Phase diagram and Hall conductivity of the Burkov–Balents multilayer

Problem

Layers of a topological insulator alternate with spacers along z, with period d. Electrons tunnel between the two surfaces of one layer with amplitude Δ_S and across a spacer with amplitude Δ_D, and they feel an exchange energy m. Find the band structure, the range of m in which Weyl nodes exist, the positions and chiralities of the nodes, and the Hall conductivity in each phase. Then follow a model stack through the phases as Δ_D is weakened.

Solution

1. Premises and conventions

P1. The layers are numbered by an integer n that increases with z. Each is infinite and uniform in x and y and has a top and a bottom surface. The stack is infinite, except where an end is introduced in part 10.

P2. Each surface carries one Dirac cone. The top surface has the Hamiltonian

K = ħv(σx ky − σy kx),   (1)

and the bottom surface has −K. Here v > 0, and σx, σy, σz are the Pauli matrices of the spin. We write k² = kx² + ky². Equation (1) is used for all k, integrals over the plane are limits of integrals over discs centred on k = 0, and no other bands contribute to the Hall current.

P3. Tunnelling conserves spin, kx and ky. The amplitude Δ_S joins the two surfaces of layer n, and Δ_D joins the top of layer n to the bottom of layer n + 1. Both are positive constants, and there is no other tunnelling.

P4. The exchange term is −mσz, with the same real m on every surface, so that m > 0 lowers the energy of spin up. There is no orbital magnetic field, apart from the probe field of part 9.

P5. The electrons are independent, there is no disorder, the temperature is zero, and the Fermi level lies at E = 0.

P6. The electron charge is −e with e > 0, and h = 2πħ. The axes are right-handed. The Hall conductivity σ_xy is defined by J_x = σ_xy ℰ_y, where J is the current density to first order in a static uniform electric field ℰ.

2. The Bloch Hamiltonian

Let ψ_n and χ_n be the two-component spin amplitudes on the top and bottom surfaces of layer n, at given kx and ky. By P2 to P4 the Schrödinger equation is

E ψ_n = (K − mσz) ψ_n + Δ_S χ_n + Δ_D χ_(n+1),   (2a)
E χ_n = (−K − mσz) χ_n + Δ_S ψ_n + Δ_D ψ_(n−1).   (2b)

The coefficients do not depend on n, so Bloch's theorem allows us to put ψ_n = exp(i kz n d) ψ and χ_n = exp(i kz n d) χ, with 0 ≤ kz < 2π/d. Then

E ψ = (K − mσz) ψ + f χ,   (3a)
E χ = f* ψ + (−K − mσz) χ,   (3b)

where f = Δ_S + Δ_D exp(i kz d) and the star denotes the complex conjugate. Write f = Δ exp(iφ) with Δ ≥ 0, taking any value of φ if f = 0. Multiplying f by f* gives

Δ(kz) = √[Δ_S² + Δ_D² + 2Δ_S Δ_D cos(kz d)].   (4)

3. Reduction to two Dirac blocks

The matrix σz anticommutes with σx and σy, so σz K σz = −K. It therefore turns the cone of one surface into that of the other, and we try

χ = s exp(−iφ) σz ψ,   s = +1 or −1.

In (3a) the last term becomes sΔσz ψ. In (3b), insert the same form and multiply from the left by s exp(iφ) σz. The left side becomes Eψ, the term f*ψ becomes sΔσz ψ, and the remaining term becomes (−σz K σz − mσz)ψ = (K − mσz)ψ. Both equations thus reduce to H_s ψ = Eψ, with

H_s = ħv(σx ky − σy kx) + M_s σz,   M_s = sΔ(kz) − m.   (5)

Take a vector (ψ, χ) with s = +1 and a vector (ψ′, χ′) with s = −1. Their scalar product is ψ†ψ′ − ψ†σz²ψ′ = 0. The two subspaces are orthogonal and each has dimension two, so together they contain all four bands. After normalisation the change of basis is unitary, and it does not depend on kx or ky. The in-plane velocity operators, which are the derivatives of the Hamiltonian with respect to ħkx and ħky, therefore split into the same two blocks.

The three Pauli matrices anticommute and square to one, so H_s² = ħ²v²k² + M_s². Since H_s is traceless, its eigenvalues are

E = ±ε_s,   ε_s = √(ħ²v²k² + M_s²).   (6)

By P5 the lower band of each block is full and the upper band is empty. At each kz the stack is a pair of two-dimensional Dirac systems with the mass terms M_+ and M_−. We call the states of one kz a slice.

4. Where the gap closes

By (6), a full and an empty band touch if and only if k = 0 and one of the M_s vanishes. For m ≠ 0 the block s = sgn(m) has M_s = sgn(m)(Δ − |m|); call it the critical block. The other block has |M_s| = Δ + |m| > 0 and stays gapped. The condition for touching is therefore

kx = ky = 0,   Δ(kz) = |m|,   (7)

and this also covers m = 0, where M_s = ±Δ.

Measure the wave number from the middle of the chosen zone, κ = kz − π/d. Then cos(kz d) = −cos(κd), and (4) becomes

Δ² = (Δ_S − Δ_D)² + 2Δ_S Δ_D [1 − cos(κd)].   (8)

Because Δ_S Δ_D > 0, this is an even function of κ that increases strictly with |κ| from κ = 0 to |κ| = π/d. Its smallest and largest values give

m₁ = |Δ_S − Δ_D| ≤ Δ ≤ Δ_S + Δ_D = m₂,   (9)

with the minimum at kz = π/d and the maximum at kz = 0. By (6) the band gap E_g is twice the smallest value of |Δ − |m|| in the zone. There are three cases.

(a) If |m| < m₁, equation (7) has no solution. The stack is an insulator with E_g = 2(m₁ − |m|), and the gap lies at kz = π/d.

(b) If |m| > m₂, equation (7) again has no solution. The stack is an insulator with E_g = 2(|m| − m₂), and the gap lies at kz = 0.

(c) If m₁ < |m| < m₂, continuity and strict monotonicity give one solution on each side of κ = 0. Call them κ = ±k₀. Setting Δ² = m² in (8) and solving for the cosine gives

kz = π/d ± k₀,   k₀d = arccos[1 − (m² − (Δ_S − Δ_D)²)/(2Δ_S Δ_D)],   (10)

with 0 < k₀d < π.

Since m₂² − m₁² = 4Δ_S Δ_D, the half-angle formulas turn (10) into

sin²(k₀d/2) = (m² − m₁²)/(4Δ_S Δ_D),
cos²(k₀d/2) = (m₂² − m²)/(4Δ_S Δ_D).   (11)

Hence k₀ rises continuously from 0 to π/d as |m| rises from m₁ to m₂.

5. The touching points are Weyl nodes

Write a two-band Hamiltonian as g·σ, with a real vector g that depends on the wave vector. A Weyl node is a zero of g at which the Jacobian determinant of g with respect to (kx, ky, kz) does not vanish. We define its chirality Q as the sign of that determinant. For the critical block, g = (ħv ky, −ħv kx, M_s).

Differentiating (8) gives dΔ/dκ = Δ_S Δ_D d sin(κd)/Δ. At κ = ηk₀, with η = ±1, we have Δ = |m|, so the slope is ηħv_z with

ħv_z = Δ_S Δ_D d sin(k₀d)/|m| = d √[(m² − m₁²)(m₂² − m²)]/(2|m|).   (12)

The second form follows from sin(k₀d) = 2 sin(k₀d/2) cos(k₀d/2) and (11). It shows that v_z > 0 throughout case (c). Put kz = π/d + ηk₀ + q. To first order in q the critical block is

H = ħv(σx ky − σy kx) + η sgn(m) ħv_z q σz,   (13)

with energies ±ħ√(v²k² + v_z²q²). The Jacobian matrix has the rows (0, ħv, 0), (−ħv, 0, 0) and (0, 0, η sgn(m) ħv_z). Its determinant is η sgn(m) ħ³v²v_z, which is not zero. Both points are therefore Weyl nodes, and their chiralities are opposite:

Q = η sgn(m).   (14)

At |m| = m₁ > 0 the two nodes coincide at kz = π/d. Expanding (8) there gives Δ = m₁ + Δ_S Δ_D d²κ²/(2m₁) to second order, so the touching is quadratic along z. At |m| = m₂ the nodes reach kz = 0 and kz = 2π/d, which are the same point of the zone. There (4) gives Δ = m₂ − Δ_S Δ_D d²kz²/(2m₂) to second order, and the touching is again quadratic. As |m| grows, the pair is created at the first boundary and annihilated at the second.

If Δ_S = Δ_D, then m₁ = 0 and Δ = 2Δ_S |sin(κd/2)|. At m = 0 both blocks then close at κ = 0, which is a fourfold Dirac point. Any m with 0 < |m| < 2Δ_S splits it into the two Weyl nodes.

6. The Hall current of one block

Apply the field ℰ_y. By the acceleration theorem, ky changes at the rate dky/dt = −eℰ_y/ħ, while kx and kz stay fixed. The change of basis in part 3 does not involve ky, so the field mixes neither slices nor blocks. We can treat each block of each gapped slice separately.

Drop the index s, and let u and w be the normalised eigenvectors of the block with energies −ε and +ε. Let ∂x and ∂y denote derivatives with respect to kx and ky. With the field switched on slowly, an electron of the lower band is in the state u + c w, up to a phase factor, where c is of first order in the field. Project the time-dependent Schrödinger equation on w. The terms containing dc/dt or c dw/dt are of second order, and the first-order terms give

iħ⟨w|du/dt⟩ − εc = εc,   so   c = iħ (dky/dt) ⟨w|∂y u⟩/(2ε).   (15)

The velocity operator along x is (∂x H)/ħ. Its expectation value in this state is −(∂x ε)/ħ + δv_x, where

δv_x = (2/ħ) Re[c ⟨u|∂x H|w⟩].

Differentiate Hu = −εu with respect to kx, project on w and take the complex conjugate. This gives ⟨u|∂x H|w⟩ = −2ε⟨∂x u|w⟩. Together with (15),

δv_x = 2 (dky/dt) Im[⟨∂x u|w⟩⟨w|∂y u⟩].

Now use completeness, |w⟩⟨w| = 1 − |u⟩⟨u|. Normalisation makes ⟨∂x u|u⟩ and ⟨u|∂y u⟩ imaginary, so their product is real and drops out of the imaginary part. Define the Berry connection by A_x = i⟨u|∂x u⟩ and A_y = i⟨u|∂y u⟩, and the Berry curvature by

Ω = ∂x A_y − ∂y A_x = −2 Im⟨∂x u|∂y u⟩.

Then

δv_x = −Ω dky/dt = (e/ħ) Ω ℰ_y.   (16)

The sheet current of the full band is −e times the integral of the velocity over dkx dky/(2π)². The term −(∂x ε)/ħ is odd in kx and integrates to zero over each disc. What remains is a sheet current G_s ℰ_y, with the Hall conductance

G_s = −(e²/h) C_s,   C_s = (1/2π) ∫ Ω dkx dky.   (17)

7. The Berry curvature and the Hall conductance of a slice

Use polar coordinates kx = k cos γ and ky = k sin γ. Define an angle θ between 0 and π by cos θ = M/ε and sin θ = ħvk/ε. The matrix H/ε of (5) then has the rows

(cos θ, i exp(−iγ) sin θ)   and   (−i exp(iγ) sin θ, −cos θ).

Multiplying out, with the addition formulas for the angle θ − θ/2, shows that the eigenvector of eigenvalue −1 is

u = (i exp(−iγ) sin(θ/2), −cos(θ/2)).   (18)

The angle θ depends on k but not on γ. The polar components of the connection are therefore

A_k = i⟨u|∂u/∂k⟩ = 0,
A_γ = i⟨u|∂u/∂γ⟩ = sin²(θ/2) = (1 − M/ε)/2.

The curl in polar coordinates is Ω = (1/k) ∂A_γ/∂k. With ∂ε/∂k = ħ²v²k/ε this gives

Ω = ħ²v²M/(2ε³).   (19)

The curvature does not depend on the phase chosen for u and is continuous for M ≠ 0, so (19) holds at k = 0 as well. In (17) the integral over γ cancels the factor 1/2π, and the radial integrand kΩ is the derivative of A_γ. Since M/ε goes from sgn(M) at k = 0 to zero at infinity,

C_s = A_γ(∞) − A_γ(0) = 1/2 − [1 − sgn(M_s)]/2 = sgn(M_s)/2.   (20)

The velocity v has dropped out. Adding the two blocks gives the Chern number of the slice,

C(kz) = C_+ + C_− = [sgn(Δ − m) − sgn(Δ + m)]/2.

If Δ > |m|, both signs are +1 and C = 0. If m > Δ, they are −1 and +1, and C = −1. If m < −Δ, they are +1 and −1, and C = +1. By (17) the Hall conductance of the slice is

G(kz) = 0   for Δ(kz) > |m|,
G(kz) = sgn(m) e²/h   for Δ(kz) < |m|.   (21)

When kz increases through a node, (13) and (14) show that the sign of the critical mass term changes from −Q to +Q. By (20), C then jumps by Q, so each node changes the Chern number of the slices by its chirality.

8. The Hall conductivity of the stack

In a periodic stack of length L the allowed values of kz are spaced by 2π/L. The current density is the sum of the sheet currents of all slices divided by L. For L → ∞,

σ_xy = (1/2π) ∫ G(kz) dkz,   taken from 0 to 2π/d.   (22)

By (21), the integral measures the length of the interval on which Δ < |m|. The slices through the nodes are isolated points and add nothing to this length.

In case (a) the interval is empty. In case (c) it is π/d − k₀ < kz < π/d + k₀, because Δ increases with |κ|, and its length is 2k₀. In case (b) it is the whole zone, of length 2π/d. Therefore

σ_xy = 0   for |m| < m₁,
σ_xy = sgn(m) e²k₀/(πh)   for m₁ < |m| < m₂,
σ_xy = sgn(m) e²/(hd)   for |m| > m₂.   (23)

The limits k₀ → 0 and k₀ → π/d show that σ_xy is continuous at both boundaries. To leading order, (11) gives

k₀d ≈ √[(m² − m₁²)/(Δ_S Δ_D)]   just above m₁,
π − k₀d ≈ √[(m₂² − m²)/(Δ_S Δ_D)]   just below m₂.

For m₁ > 0 the Hall conductivity thus leaves zero with a square-root dependence on |m| − m₁. It approaches its plateau with a square-root dependence on m₂ − |m|. On the plateau each period of the stack contributes a sheet conductance of magnitude e²/h, which defines the three-dimensional quantum anomalous Hall insulator.

9. Check of sign and size by Landau levels

The Středa formula states that a two-dimensional system with its Fermi level in a gap has G = ∂ρ/∂B at fixed Fermi level. Here ρ is the charge per area, B is a magnetic field along +z, and the sign convention is that of P6.

Apply a probe field B > 0 that couples to the orbital motion. In (5), ħkx and ħky become kinetic momenta p_x and p_y, with [p_x, p_y] = −iħeB. The operator a = (p_y + i p_x)/√(2ħeB) then obeys [a, a†] = 1. With ε_B = v√(2ħeB), the block H_s has the rows

(M_s, ε_B a)   and   (ε_B a†, −M_s).

Let |ν⟩ be the eigenstates of a†a. For each ν ≥ 1 the pair of states (|ν − 1⟩, 0) and (0, |ν⟩) gives the energies ±√(νε_B² + M_s²), which cannot cross zero as m varies. The remaining state (0, |0⟩) has the energy −M_s = m − sΔ. Each level holds eB/h states per area.

At m = 0 the two unpaired levels lie at −Δ and +Δ, so one is full and one is empty. When m rises past Δ, the full one crosses the Fermi level and empties, and ρ increases by e²B/h. When m falls below −Δ, the empty one fills, and ρ decreases by e²B/h. The Středa formula gives a step of sgn(m) e²/h in G as |m| passes Δ, in agreement with (21).

10. The phase diagram

Under P1 to P6 the results are as follows.

• For |m| < |Δ_S − Δ_D| the stack is an insulator with σ_xy = 0.

• For |Δ_S − Δ_D| < |m| < Δ_S + Δ_D it is a Weyl semimetal. It has two nodes of opposite chirality at kx = ky = 0 and kz = π/d ± k₀, with k₀ given by (10), and σ_xy = sgn(m) e²k₀/(πh).

• For |m| > Δ_S + Δ_D it is a quantum anomalous Hall insulator with σ_xy = sgn(m) e²/(hd).

The first region has two parts, which differ at an end of the stack. Keep the layers n ≥ 1, so that the term in ψ_0 is absent from (2b), and look for a solution with all ψ_n = 0. Equation (2a) requires χ_(n+1) = −(Δ_S/Δ_D) χ_n. Equation (2b) becomes Eχ_n = (−K − mσz)χ_n, so that E = ±√(ħ²v²k² + m²). This solution is normalisable if and only if Δ_D > Δ_S. In that part the end carries a Dirac cone that is gapless at m = 0, and we call the stack a topological insulator with an exchange-gapped end surface. In the part Δ_S > Δ_D, the amplitude Δ_D can be lowered to zero without closing the gap, since m₁ grows on the way. The stack is then connected to isolated layers with no Hall conductance, and we call it an ordinary insulator.

To follow a change of the interlayer tunnelling, hold Δ_S and m ≠ 0 fixed. The condition m₁ < |m| means Δ_S − |m| < Δ_D < Δ_S + |m|, and the condition |m| < m₂ means Δ_D > |m| − Δ_S. The Weyl phase therefore occupies the window

|Δ_S − |m|| < Δ_D < Δ_S + |m|.   (24)

Above the window lies the insulator with Δ_D > Δ_S. Below it lies the quantum anomalous Hall insulator if |m| > Δ_S, and the ordinary insulator if |m| < Δ_S. Inside the window, (10) can be rewritten and differentiated:

cos(k₀d) = (Δ_S² + Δ_D² − m²)/(2Δ_S Δ_D),
∂cos(k₀d)/∂Δ_D = (Δ_D² − Δ_S² + m²)/(2Δ_S Δ_D²).   (25)

If |m| > Δ_S, the derivative is positive. Weakening Δ_D then increases k₀ steadily from 0 to π/d, and |σ_xy| climbs from zero to the plateau.

If |m| < Δ_S, the cosine equals 1 at both ends of the window and has its minimum at Δ_D = √(Δ_S² − m²). There cos(k₀d) = √(1 − m²/Δ_S²), so the largest value of k₀d is arcsin(|m|/Δ_S), which is less than π/2. In this case |σ_xy| stays below e²/(2hd) and returns to zero. Weakening the interlayer tunnelling thus leads to the plateau if and only if |m| > Δ_S.

11. Numerical illustration

Take a model magnetic superlattice of the MnBi₄Te₇ kind that obeys P1 to P6, with the exchange field aligned on all surfaces. All its parameters are assumed, and the results belong to the model and not to the compound. The assumed values are d = 2.5 nm, Δ_S = 20 meV and m = +30 meV. The interlayer amplitude is weakened through the assumed values Δ_D = 60, 25 and 5 meV. The velocity v enters none of the results below.

Here m > Δ_S, so weakening Δ_D leads to the plateau. By (24) the Weyl window is

10 meV < Δ_D < 50 meV,

and the plateau value is e²/(hd) = 155 S/cm.

First stage, Δ_D = 60 meV. Equation (9) gives m₁ = 40 meV, which exceeds m. The stack is an insulator with E_g = 2(m₁ − m) = 20 meV and σ_xy = 0. Since Δ_D > Δ_S, it is the topological insulator with an exchange-gapped end surface.

Second stage, Δ_D = 25 meV. Now m₁ = 5 meV and m₂ = 45 meV, and m lies between them. Equation (10) gives

cos(k₀d) = 0.125,   k₀d = 1.445,   k₀ = 0.578 nm⁻¹.

The node of chirality −1 lies at kz = 0.678 nm⁻¹, and the node of chirality +1 at kz = 1.83 nm⁻¹. By (12) the velocity along the stacking axis at either node is v_z = 6.28 × 10⁴ m/s. The slices with a nonzero Chern number fill the fraction k₀d/π = 0.460 of the zone, and (23) gives

σ_xy = e²k₀/(πh) = 71.3 S/cm.

Third stage, Δ_D = 5 meV. Now m₂ = 25 meV, which is less than m. The nodes have annihilated at kz = 0, and the model stack is a quantum anomalous Hall insulator with E_g = 2(m − m₂) = 10 meV and

σ_xy = e²/(hd) = 155 S/cm.

How does σ_xy pass from one stage to the next, and would a weaker exchange energy still lead to the plateau? The figure shows (23) against Δ_D at fixed Δ_S = 20 meV and d = 2.5 nm: for m = 30 meV, with the three stages marked, σ_xy climbs continuously from zero to e²/(hd) as Δ_D falls from 50 to 10 meV. For m = Δ_S it only approaches half the plateau value as Δ_D → 0, and for m = 15 meV it passes through a maximum below that half and returns to zero in the ordinary insulator.

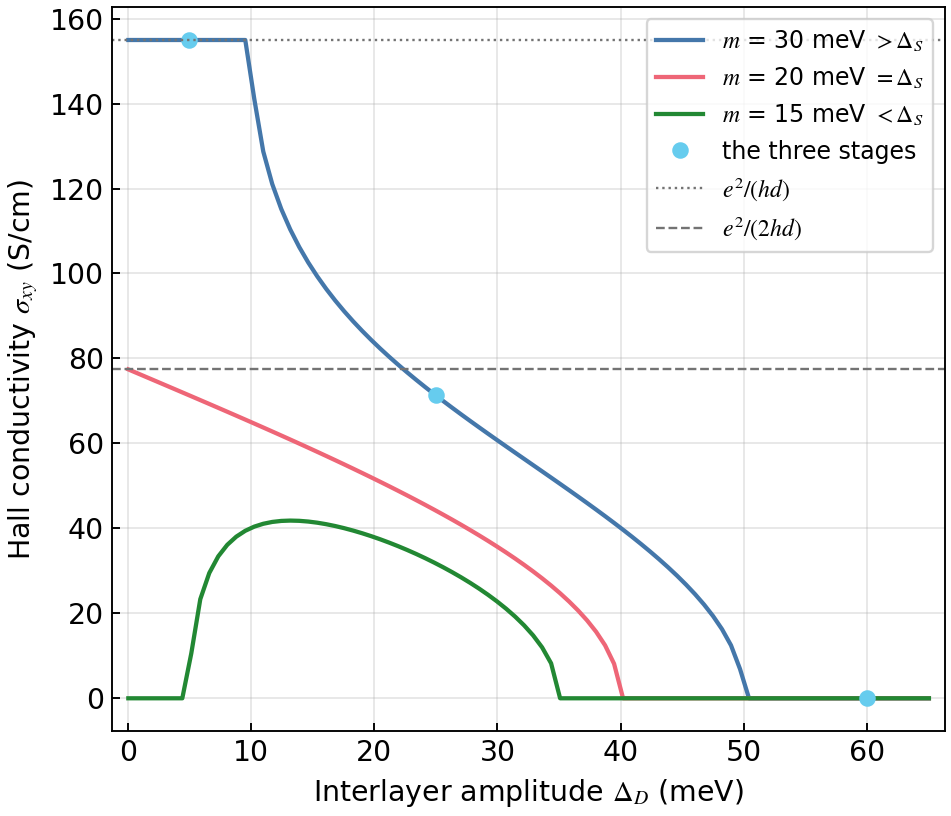

